# Residual oxide step with a threshold slurry: a wrong attempt and its repair

I model interlayer TEOS oxide over isolated, buried lines as flat-topped ridges of height $h$ covering a small, fixed area fraction $d$. The pad is a bed of independent linear springs with stiffness $k$ per unit area, sliding at speed $V$ under mean pressure $P$. Oxide under local pressure $p$ is removed at the rate $K_pV(p-P_{th})$ above the threshold $P_{th}$, and not at all below it. I take $dP_{th}<P<P_{th}$.

All values are assumed model parameters: $d$ = 0.1, initial step $h_0$ = 800 nm, $k$ = 0.4 kPa/nm, $P$ = 20 kPa, $P_{th}$ = 30 kPa, $V$ = 1 m/s and $K_p$ = 5 × 10⁻¹⁴ Pa⁻¹.

## The wrong attempt

I let the ridges carry the whole load throughout, which is wrong:

$$P_{up}=P/d. \tag{1}$$

The low area then stays unpolished, and

$$h=h_0-r_0t,\qquad r_0=K_pV(P/d-P_{th}). \tag{2}$$

With $r_0$ = 8.50 nm/s, my wrong answer is that the step vanishes at $t_w=h_0/r_0$ = 94.1 s.

## The symptom

As $h\to0$ the wafer becomes flat, so the pressure everywhere tends to $P<P_{th}$ and removal must cease. Yet (2) keeps polishing at full speed.

The load is also wrong. Springs touching the two levels differ in compression by $h$, so

$$P_{up}-P_{down}=kh. \tag{3}$$

Combined with (1), this gives a mean pressure $P/d-(1-d)kh$, which tends to 200 kPa although I apply 20 kPa.

## The faulty line

Line (1) is the force balance

$$dP_{up}+(1-d)P_{down}=P \tag{4}$$

with $P_{down}=0$. I kept it after the pad had touched the low area.

## The mended derivation

Solving (3) and (4) gives

$$P_{up}=P+(1-d)kh,\qquad P_{down}=P-dkh.$$

The low area is therefore in contact below $h_c=P/(dk)$ = 500 nm. Since $h_0>h_c$, (2) holds until $t_c=(h_0-h_c)/r_0$ = 35.3 s.

Afterwards $P_{down}\le P<P_{th}$, so only the ridges polish:

$$\frac{dh}{dt}=-K_pV\,[P+(1-d)kh-P_{th}]=-\frac{h-h_\infty}{\tau},$$

where

$$\boxed{h_\infty=\frac{P_{th}-P}{k(1-d)},\qquad \frac1\tau=K_pVk(1-d).}$$

My premise $P>dP_{th}$ places this stopping height within the contact range, because

$$h_c-h_\infty=\frac{P-dP_{th}}{kd(1-d)}=r_0\tau>0.$$

Starting from $h(t_c)=h_c$, I obtain

$$h(t)=h_\infty+(h_c-h_\infty)\,e^{-(t-t_c)/\tau},\qquad t\ge t_c.$$

The low area takes over load as the step shrinks, and $P_{up}$ falls toward $P_{th}$. The model's step approaches $h_\infty$ = 27.8 nm with time constant $\tau$ = 55.6 s.

## The size of the error

At $t_w$, where I predicted a flat surface, $t_w-t_c=h_c/r_0$, so the step is

$$h(t_w)=h_\infty+(h_c-h_\infty)\exp\!\left(-\frac{h_c}{h_c-h_\infty}\right).$$

This is 192 nm, or 24% of the initial step. Reaching even $2h_\infty$ takes $t_c+\tau\ln[(h_c-h_\infty)/h_\infty]$ = 193 s, which is 2.0 times my wrong finishing time. No polishing time at this pressure removes the last 27.8 nm.

The wrong and mended step heights fall along the same straight line until the pad touches the low area at $t_c$ = 35.3 s, and then they part. My wrong line runs on to zero at $t_w$, while the mended curve still stands at 192 nm there and levels off toward $h_\infty$. Both show $h$ against polishing time for $h_0$ = 800 nm, $P$ = 20 kPa and $P_{th}$ = 30 kPa, with the other parameters as assumed above.

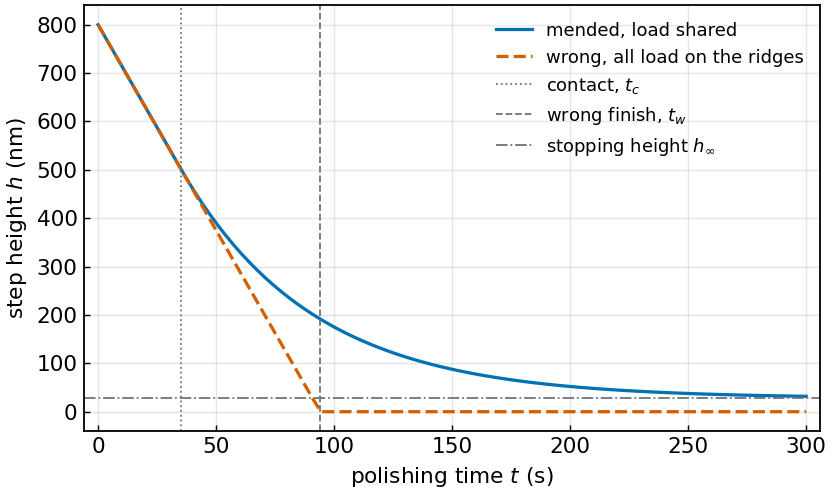

